\section*{Zero-field ODMR of a phosphorescent triplet}

\subsection*{Problem}

A semiconductor crystal contains identical, equally oriented and mutually independent point defects. Each has a singlet ground state and a metastable triplet state, which is fed by optical pumping and emits phosphorescence. In optically detected magnetic resonance (ODMR) a microwave field drives a transition between two triplet sublevels, and the signal is the change in the photon emission rate. There is no static magnetic field, and the spin Hamiltonian of the triplet is
\begin{equation}\label{eq:H}
\frac{H}{h}=D\left(S_z^2-\tfrac23\right)+E\left(S_x^2-S_y^2\right).
\end{equation}
The spin operators are dimensionless, with $S=1$. The parameters $D$ and $E$ are frequencies with $0<|E|<|D|/3$. For $a=x,y,z$, the sublevel $|a\rangle$ is the state with $S_a|a\rangle=0$, and its energy is $hf_a$. The imaginary unit is written $\mathrm{i}$. The following premises hold.

\begin{itemize}
\item[P1.] Triplets are created at a constant total rate $K$, the same with and without microwaves. Each starts in one sublevel $|a\rangle$, with probability $p_a$, and $p_x+p_y+p_z=1$. The feeding creates no coherence between sublevels.
\item[P2.] Sublevel $a$ decays to the ground state with rate constant $k_a>0$, of which $k_a^r$ is radiative. The decay channels of different sublevels do not interfere. The emission rate $I$ counts photons of all directions and polarisations.
\item[P3.] There is no spin-lattice relaxation between the sublevels.
\item[P4.] The microwave field, of amplitude $B_1$ and angular frequency $\omega$, lies along one principal axis $l$. It couples through $V=g\mu_BB_1S_l\cos\omega t$, with an isotropic $g>0$. The other two axes are called $i$ and $j$.
\end{itemize}

Write $N_a$ for the mean number of defects in sublevel $a$, $n_a$ for its stationary value without microwaves, and $q_a=k_a^r/k_a$ for the photon yield of the sublevel.

(a) Find the line frequencies, the populations $n_a$ and the stationary change of $I$ on saturating the transition $i$--$j$, using matrix diagonalisation and rate equations. (b) Derive the same results independently, using the vector representation of spin 1 and the history of a single excitation. (c) State what each route assumes. (d) Evaluate the results for a model defect.

\subsection*{(a) Route A: diagonalisation and rate equations}

\paragraph{Step A1. Levels.}
Use the eigenstates $|{+1}\rangle,|0\rangle,|{-1}\rangle$ of $S_z$, with $S_\pm=S_x\pm\mathrm{i}S_y$ and $S_\pm|m\rangle=\sqrt{2-m(m\pm1)}\,|m\pm1\rangle$. Then $S_x^2-S_y^2=\tfrac12(S_+^2+S_-^2)$, and $S_\pm^2|{\mp1}\rangle=2|{\pm1}\rangle$. The term in $E$ therefore connects $|{+1}\rangle$ with $|{-1}\rangle$ and annihilates $|0\rangle$. In this basis
\begin{equation}
\frac{H}{h}=\begin{pmatrix}D/3&0&E\\0&-2D/3&0\\E&0&D/3\end{pmatrix}.
\end{equation}
The state $|0\rangle$ is already an eigenstate. The remaining block has equal diagonal elements, so its eigenvectors are the antisymmetric and symmetric combinations:
\begin{equation}\label{eq:levels}
\begin{aligned}
|x\rangle&=\frac{|{-1}\rangle-|{+1}\rangle}{\sqrt2}, & f_x&=\frac D3-E,\\
|y\rangle&=\frac{\mathrm{i}\left(|{-1}\rangle+|{+1}\rangle\right)}{\sqrt2}, & f_y&=\frac D3+E,\\
|z\rangle&=|0\rangle, & f_z&=-\frac{2D}{3}.
\end{aligned}
\end{equation}
Since $S_x|{\pm1}\rangle=|0\rangle/\sqrt2$ and $S_y|{\pm1}\rangle=\pm\mathrm{i}|0\rangle/\sqrt2$, these states obey $S_a|a\rangle=0$, as their labels require.

\paragraph{Step A2. Lines.}
The same ladder relations give
\begin{equation}
S_z|x\rangle=\mathrm{i}|y\rangle,\qquad S_x|y\rangle=\mathrm{i}|z\rangle,\qquad S_y|z\rangle=\mathrm{i}|x\rangle.
\end{equation}
A field along $l$ thus connects $|i\rangle$ with $|j\rangle$ and leaves $|l\rangle$ uncoupled. All three transitions are allowed, each for its own field direction. Their frequencies $\nu_{ij}=|f_i-f_j|$ are
\begin{equation}\label{eq:lines}
\nu_{yz}=|D+E|,\qquad \nu_{xz}=|D-E|,\qquad \nu_{xy}=2|E|.
\end{equation}
For $DE>0$ the $y$--$z$ line is the highest, and for $DE<0$ the $x$--$z$ line is. In both cases the lines lie, in descending order, at
\begin{equation}\label{eq:spectrum}
\boxed{|D|+|E|,\qquad |D|-|E|,\qquad 2|E|.}
\end{equation}
The order follows from $|E|<|D|/3$. The three frequencies fix $|D|$ and $|E|$ and leave both signs undetermined.

\paragraph{Step A3. Populations without microwaves.}
By P1--P3 each sublevel is filled and emptied independently of the others, so that $\dot N_a=Kp_a-k_aN_a$. The emission rate is $I=\sum_ak_a^rN_a$. Setting the time derivatives to zero gives
\begin{equation}\label{eq:n}
\boxed{n_a=\frac{Kp_a}{k_a},}\qquad I_0=\sum_ak_a^rn_a=K\sum_ap_aq_a.
\end{equation}

\paragraph{Step A4. Populations with microwaves.}
Represent the microwaves by a transition rate $W$, equal for $i\to j$ and $j\to i$. With the net flux $J=W(N_i-N_j)$ from $i$ to $j$, the rate equations are
\begin{equation}\label{eq:rate}
\dot N_i=Kp_i-k_iN_i-J,\qquad \dot N_j=Kp_j-k_jN_j+J.
\end{equation}
The equation for $N_l$ is unchanged, so $N_l=n_l$. In the stationary state, substituting $Kp_a=k_an_a$ gives
\begin{equation}\label{eq:shift}
N_i=n_i-\frac{J}{k_i},\qquad N_j=n_j+\frac{J}{k_j}.
\end{equation}
Insert these into the definition of $J$ to obtain $J=W(n_i-n_j)-sJ$, where the saturation parameter $s$ and the solution are
\begin{equation}\label{eq:J}
s=W\,\frac{k_i+k_j}{k_ik_j},\qquad
J=\frac{k_ik_j}{k_i+k_j}\,(n_i-n_j)\,\frac{s}{1+s}.
\end{equation}
The population difference is $N_i-N_j=(n_i-n_j)/(1+s)$. Saturation is the limit $s\to\infty$, in which both populations tend to
\begin{equation}\label{eq:common}
\bar N=\frac{k_in_i+k_jn_j}{k_i+k_j}=\frac{K(p_i+p_j)}{k_i+k_j}.
\end{equation}
This is a mean weighted by the decay constants, so the total triplet population changes unless $k_i=k_j$ or $n_i=n_j$.

\paragraph{Step A5. Signal.}
Define $\Delta I=I-I_0$, positive for an increase in emission. By Eq.~\eqref{eq:shift},
\begin{equation}\label{eq:dIA}
\Delta I=k_i^r(N_i-n_i)+k_j^r(N_j-n_j)=J\,(q_j-q_i).
\end{equation}
Now use Eq.~\eqref{eq:J} and the identity $k_ik_j(q_j-q_i)=k_j^rk_i-k_i^rk_j$. The result is $\Delta I=\Delta I_{\mathrm{sat}}\,s/(1+s)$, with
\begin{equation}\label{eq:result}
\boxed{\Delta I_{\mathrm{sat}}=(n_i-n_j)\,\frac{k_j^rk_i-k_i^rk_j}{k_i+k_j}.}
\end{equation}
The expression is unchanged when $i$ and $j$ are exchanged. Its sign is that of $(n_i-n_j)(q_j-q_i)$: the emission rises when the more populated sublevel has the lower yield. The signal vanishes if the two populations are equal or if the two yields are equal. In particular, purely radiative decay, $q_i=q_j=1$, gives no stationary signal at fixed feeding, however different the two lifetimes are.

\subsection*{(b) Route B: vector representation and single excitations}

\paragraph{Step B1. Levels and lines.}
Spin 1 is the vector representation of the rotation group. On the three Cartesian unit vectors $|x\rangle,|y\rangle,|z\rangle$ its generators have the elements $\langle b|S_a|c\rangle=-\mathrm{i}\epsilon_{abc}$, where $\epsilon_{abc}$ is the Levi-Civita symbol. Hence $S_a|a\rangle=0$. For fixed $a$,
\begin{equation}
\langle b|S_a^2|c\rangle=\sum_d\epsilon_{abd}\,\epsilon_{acd}=\delta_{bc}-\delta_{ab}\delta_{ac},
\end{equation}
which states that $S_a^2=1-|a\rangle\langle a|$. Substitution in Eq.~\eqref{eq:H} gives
\begin{equation}
\frac Hh=\frac D3-E\,|x\rangle\langle x|+E\,|y\rangle\langle y|-D\,|z\rangle\langle z|.
\end{equation}
This is a sum of orthogonal projectors plus a constant, so the levels can be read off: $f_x=D/3-E$, $f_y=D/3+E$ and $f_z=-2D/3$. Their separations are $|D+E|$, $|D-E|$ and $2|E|$. Because $|E|<|D|$, the first two are $|D|+|E|$ and $|D|-|E|$ in one order or the other, which reproduces Eq.~\eqref{eq:spectrum}. The antisymmetry of $\epsilon_{abc}$ shows that $S_l$ connects $|i\rangle$ and $|j\rangle$ with a matrix element of unit modulus.

\paragraph{Step B2. One excitation without microwaves.}
A triplet born in sublevel $a$ survives to age $t$ with probability $e^{-k_at}$. The mean number present at any moment is the sum of the survivors of all earlier births:
\begin{equation}
n_a=\int_0^\infty Kp_a\,e^{-k_at}\,dt=\frac{Kp_a}{k_a}.
\end{equation}
A triplet that leaves through sublevel $a$ emits a photon with probability $q_a$. The stationary emission rate is the birth rate times the mean number of photons per triplet, so $I_0=K\sum_ap_aq_a$. With the microwaves on, the task is therefore to find the probability that a triplet leaves through a sublevel other than the one in which it was born.

\paragraph{Step B3. Amplitudes under resonant driving.}
Let $j$ be the upper level of the pair and set $\omega=2\pi\nu_{ij}$. Choose the phase of $|j\rangle$ so that $\langle j|S_l|i\rangle=1$, and define the Rabi frequency $\Omega=g\mu_BB_1/\hbar$. By P2, the state of a triplet that has not yet decayed evolves under $H+V-\tfrac12\mathrm{i}\hbar\sum_ak_a|a\rangle\langle a|$. Write its component along $|a\rangle$ as $\psi_ae^{-2\pi\mathrm{i}f_at}$. Then $|\psi_a|^2$ is the probability that the triplet has survived and is in sublevel $a$.

The couplings between $\psi_i$ and $\psi_j$ are $\Omega\cos(\omega t)\,e^{\pm\mathrm{i}\omega t}=\tfrac12\Omega\,(1+e^{\pm2\mathrm{i}\omega t})$. Take $\Omega,k_i,k_j\ll\omega$ and drop the terms oscillating at $2\omega$, which is the rotating-wave approximation:
\begin{equation}\label{eq:amp}
\dot\psi_i=-\frac{k_i}{2}\psi_i-\frac{\mathrm{i}\Omega}{2}\psi_j,\qquad
\dot\psi_j=-\frac{k_j}{2}\psi_j-\frac{\mathrm{i}\Omega}{2}\psi_i.
\end{equation}
The coefficients are constant, so $t$ may be counted from the birth of the triplet. Define
\begin{equation}
\gamma=\frac{k_i+k_j}{2},\qquad \eta=\frac{k_i-k_j}{4},\qquad \lambda^2=\frac{\Omega^2}{4}-\eta^2.
\end{equation}
The substitution $\psi_a=e^{-\gamma t/2}u_a$ gives $\dot u_i=-\eta u_i-\tfrac12\mathrm{i}\Omega u_j$ and $\dot u_j=\eta u_j-\tfrac12\mathrm{i}\Omega u_i$. A second differentiation yields $\ddot u_a=-\lambda^2u_a$. For a triplet born in $i$, the initial values are $\psi_i=1$ and $\psi_j=0$, and the solution is
\begin{equation}\label{eq:psi}
\begin{aligned}
\psi_i&=e^{-\gamma t/2}\left(\cos\lambda t-\frac{\eta}{\lambda}\sin\lambda t\right),\\
\psi_j&=-\frac{\mathrm{i}\Omega}{2\lambda}\,e^{-\gamma t/2}\sin\lambda t.
\end{aligned}
\end{equation}

\paragraph{Step B4. Exit probabilities.}
The mean time that this triplet spends in $j$ is $\tau=\int_0^\infty|\psi_j|^2dt$. With $\sin^2\lambda t=\tfrac12(1-\cos2\lambda t)$,
\begin{equation}
\tau=\frac{\Omega^2}{8\lambda^2}\left(\frac1\gamma-\frac{\gamma}{\gamma^2+4\lambda^2}\right)
=\frac{\Omega^2}{2\gamma\,(\gamma^2+4\lambda^2)}.
\end{equation}
The definitions give $\gamma^2+4\lambda^2=\Omega^2+k_ik_j$. This is positive, so the integral also converges when $\lambda$ is imaginary, and the case $\lambda=0$ follows by continuity. Thus
\begin{equation}\label{eq:tau}
\tau=\frac{1}{k_i+k_j}\,\frac{\Omega^2}{\Omega^2+k_ik_j}.
\end{equation}
Equation~\eqref{eq:amp} implies
\begin{equation}
\frac{d}{dt}\left(|\psi_i|^2+|\psi_j|^2\right)=-k_i|\psi_i|^2-k_j|\psi_j|^2.
\end{equation}
The survival probability falls from one to zero, so the time integrals of the two loss terms add up to one. A triplet born in $i$ therefore leaves through $j$ with probability $k_j\tau$ and through $i$ with probability $1-k_j\tau$. Equation~\eqref{eq:tau} is symmetric in $i$ and $j$, so a triplet born in $j$ leaves through $i$ with probability $k_i\tau$.

\paragraph{Step B5. Photon count.}
The mean numbers of photons from triplets born in the three sublevels are
\begin{equation}
Y_i=q_i+k_j\tau\,(q_j-q_i),\qquad Y_j=q_j+k_i\tau\,(q_i-q_j),\qquad Y_l=q_l.
\end{equation}
Weighting these by the birth rates and subtracting $I_0$ gives
\begin{equation}
\Delta I=K\sum_ap_a(Y_a-q_a)=K\tau\,(p_ik_j-p_jk_i)(q_j-q_i).
\end{equation}
By Step B2, $K(p_ik_j-p_jk_i)=k_ik_j(n_i-n_j)$. Inserting this and Eq.~\eqref{eq:tau},
\begin{equation}\label{eq:dIB}
\Delta I=(n_i-n_j)\,\frac{k_j^rk_i-k_i^rk_j}{k_i+k_j}\;\frac{\Omega^2}{\Omega^2+k_ik_j}.
\end{equation}
For $\Omega^2\gg k_ik_j$ the last factor tends to one, and Eq.~\eqref{eq:result} is recovered. In this limit a triplet born in either member of the pair leaves through $j$ with probability $k_j/(k_i+k_j)$, so its photon yield no longer depends on which member was fed.

\subsection*{(c) What each route assumes}

\paragraph{Both routes.}
Both use the Hamiltonian \eqref{eq:H}, premises P1--P4 and a stationary state. P3 enters Route A as the absence of transfer terms other than $J$, which keeps $N_l$ fixed. It enters Route B as the statement that a triplet changes sublevel through $V$ alone.

\paragraph{Route A.}
This route assumes that the populations form a closed set of variables, and that the microwaves act through one symmetric rate $W$ shared by all defects. It assumes no line shape and no relation between $W$ and $B_1$, because $W$ drops out of the saturated result. Saturation requires $W\gg k_ik_j/(k_i+k_j)$, and at finite $W$ the signal falls short of Eq.~\eqref{eq:result} by the fraction $1/(1+s)$.

\paragraph{Route B.}
This route assumes no transition rate. It takes the drive to be monochromatic and resonant for every defect, and the spin to evolve coherently until it decays, with no further dephasing. It also uses the rotating-wave approximation, so its saturated result holds for $k_ik_j\ll\Omega^2\ll\omega^2$ with $k_i,k_j\ll\omega$. Comparison of Eq.~\eqref{eq:dIB} with Step A5 shows that the two stationary signals agree at every drive strength when
\begin{equation}\label{eq:match}
s=\frac{\Omega^2}{k_ik_j},\qquad\text{that is,}\qquad W=\frac{\Omega^2}{k_i+k_j}.
\end{equation}
The additional premises of Route B thus determine the rate that Route A leaves open.

\paragraph{The role of fixed feeding.}
Suppose instead that $K=GN_g$, where $G$ is a constant pumping rate per defect and $N_g$ is the ground-state population. Let each of the $N_{\mathrm{tot}}$ defects be in either the ground state or the triplet. All triplet populations are proportional to $K$. Without microwaves their sum is $KT$ and the emission is $KY$, where $T=\sum_ap_a/k_a$ and $Y=\sum_ap_aq_a$. The condition $N_g+KT=N_{\mathrm{tot}}$ then gives $K=GN_{\mathrm{tot}}/(1+GT)$. By Eqs.~\eqref{eq:common} and \eqref{eq:result}, saturation changes $T$ and $Y$ by
\begin{equation}
\Delta T=\left(\frac{p_i}{k_i}-\frac{p_j}{k_j}\right)\frac{k_i-k_j}{k_i+k_j},\qquad
\Delta Y=\left(\frac{p_i}{k_i}-\frac{p_j}{k_j}\right)\frac{k_j^rk_i-k_i^rk_j}{k_i+k_j}.
\end{equation}
The ratio of the emission rates with and without saturation becomes
\begin{equation}\label{eq:depl}
\frac{I}{I_0}=\left(1+\frac{\Delta Y}{Y}\right)\frac{1+GT}{1+G\,(T+\Delta T)}.
\end{equation}
The first factor is the result at fixed feeding. The second tends to one as $G\to0$, so the constant $K$ of P1 is the weak-pumping limit of this scheme. At finite $G$, a pair with equal yields gives a signal whenever $\Delta T\neq0$.

\subsection*{(d) A model defect}

All parameters here are assumed, and the results are those of the model. Take $D=2.0$ GHz, $E=0.3$ GHz, $g=2$ and $K=100\ \mathrm{ms}^{-1}$, with the assumed $p_a$, $k_a$ and $k_a^r$ tabulated below. The last three columns follow from the definition of $q_a$ and Eqs.~\eqref{eq:levels} and \eqref{eq:n}.

\begin{center}
\begin{tabular}{ccccccc}
$a$ & $p_a$ & $k_a$ (s$^{-1}$) & $k_a^r$ (s$^{-1}$) & $q_a$ & $f_a$ (GHz) & $n_a$\\ \hline
$x$ & $0.5$ & $200$ & $120$ & $0.60$ & $0.367$ & $250$\\
$y$ & $0.4$ & $50$ & $10$ & $0.20$ & $0.967$ & $800$\\
$z$ & $0.1$ & $20$ & $2$ & $0.10$ & $-1.333$ & $500$
\end{tabular}
\end{center}

The emission without microwaves is $I_0=39\ \mathrm{ms}^{-1}$. Equations~\eqref{eq:lines} and \eqref{eq:result} give the lines and their saturated signals. The last column below is the amplitude at which, by Eq.~\eqref{eq:match}, the signal reaches the fraction $0.99$ of its saturated value under the premises of Route B.

\begin{center}
\begin{tabular}{cccccc}
line & field axis & $\nu$ (GHz) & $\Delta I_{\mathrm{sat}}$ (ms$^{-1}$) & $\Delta I_{\mathrm{sat}}/I_0$ (\%) & $B_1$ (nT)\\ \hline
$y$--$z$ & $x$ & $2.30$ & $-0.429$ & $-1.10$ & $1.79$\\
$x$--$z$ & $y$ & $1.70$ & $2.27$ & $5.83$ & $3.58$\\
$x$--$y$ & $z$ & $0.60$ & $8.80$ & $22.6$ & $5.66$
\end{tabular}
\end{center}

On each line $\Omega$ and the decay constants are below a millionth of $\omega$, which meets the premise of Step B3. The two lines involving $x$ raise the emission, because $x$ has the smallest population and the highest yield. The $y$--$z$ line lowers it, because $y$ exceeds $z$ in both population and yield.

Each signal keeps its sign at every drive strength, growing as $B_1^2$ in weak fields and levelling off at its tabulated saturated value. The figure shows this with $\Delta I/I_0$ from Eq.~\eqref{eq:dIB} for the three lines of the model defect, each driven on resonance along its own field axis at fixed $K$. Half the saturated signal is reached at $\Omega^2=k_ik_j$, so the $y$--$z$ line, which joins the two longest-lived sublevels, gets there first, at $B_1=0.18$ nT, and the $x$--$y$ line last, at $0.57$ nT.

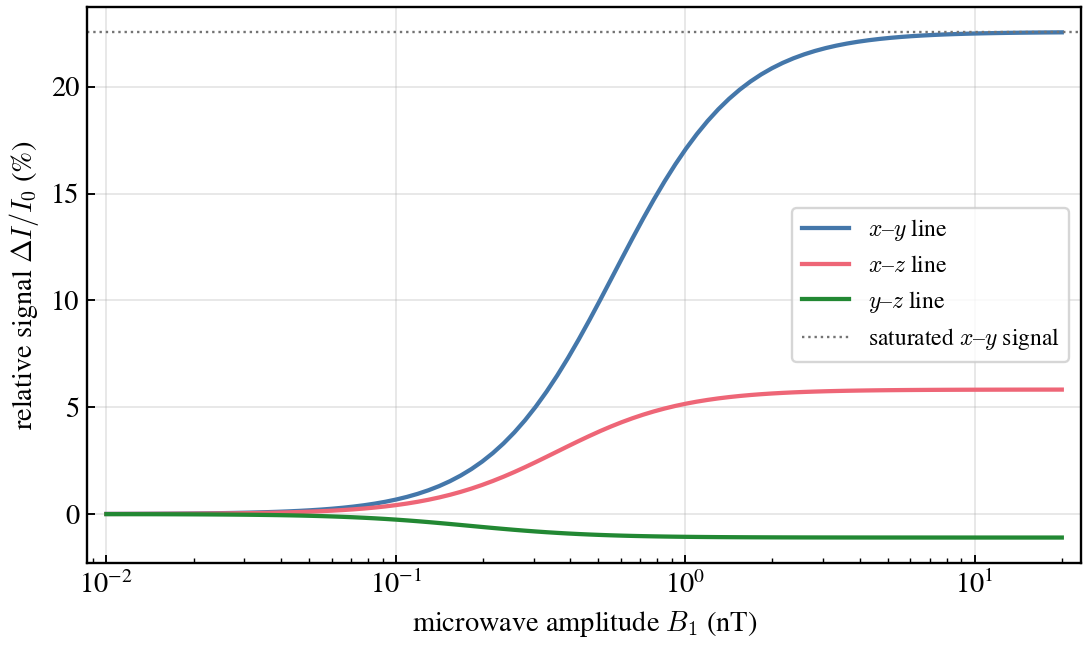

For the $x$--$y$ line, Eq.~\eqref{eq:common} gives $\bar N=360$. The saturated emission is then $(k_x^r+k_y^r)\bar N+k_z^rn_z=47.8\ \mathrm{ms}^{-1}$, which exceeds $I_0$ by the tabulated $8.80\ \mathrm{ms}^{-1}$. If fixed feeding is replaced by an assumed pumping rate $G=10\ \mathrm{s}^{-1}$, saturating this line shortens the mean triplet lifetime from $15.5$ ms to $12.2$ ms and returns defects to the ground state. Equation~\eqref{eq:depl} then raises the relative signal from $22.6$\,\% to $26.2$\,\%.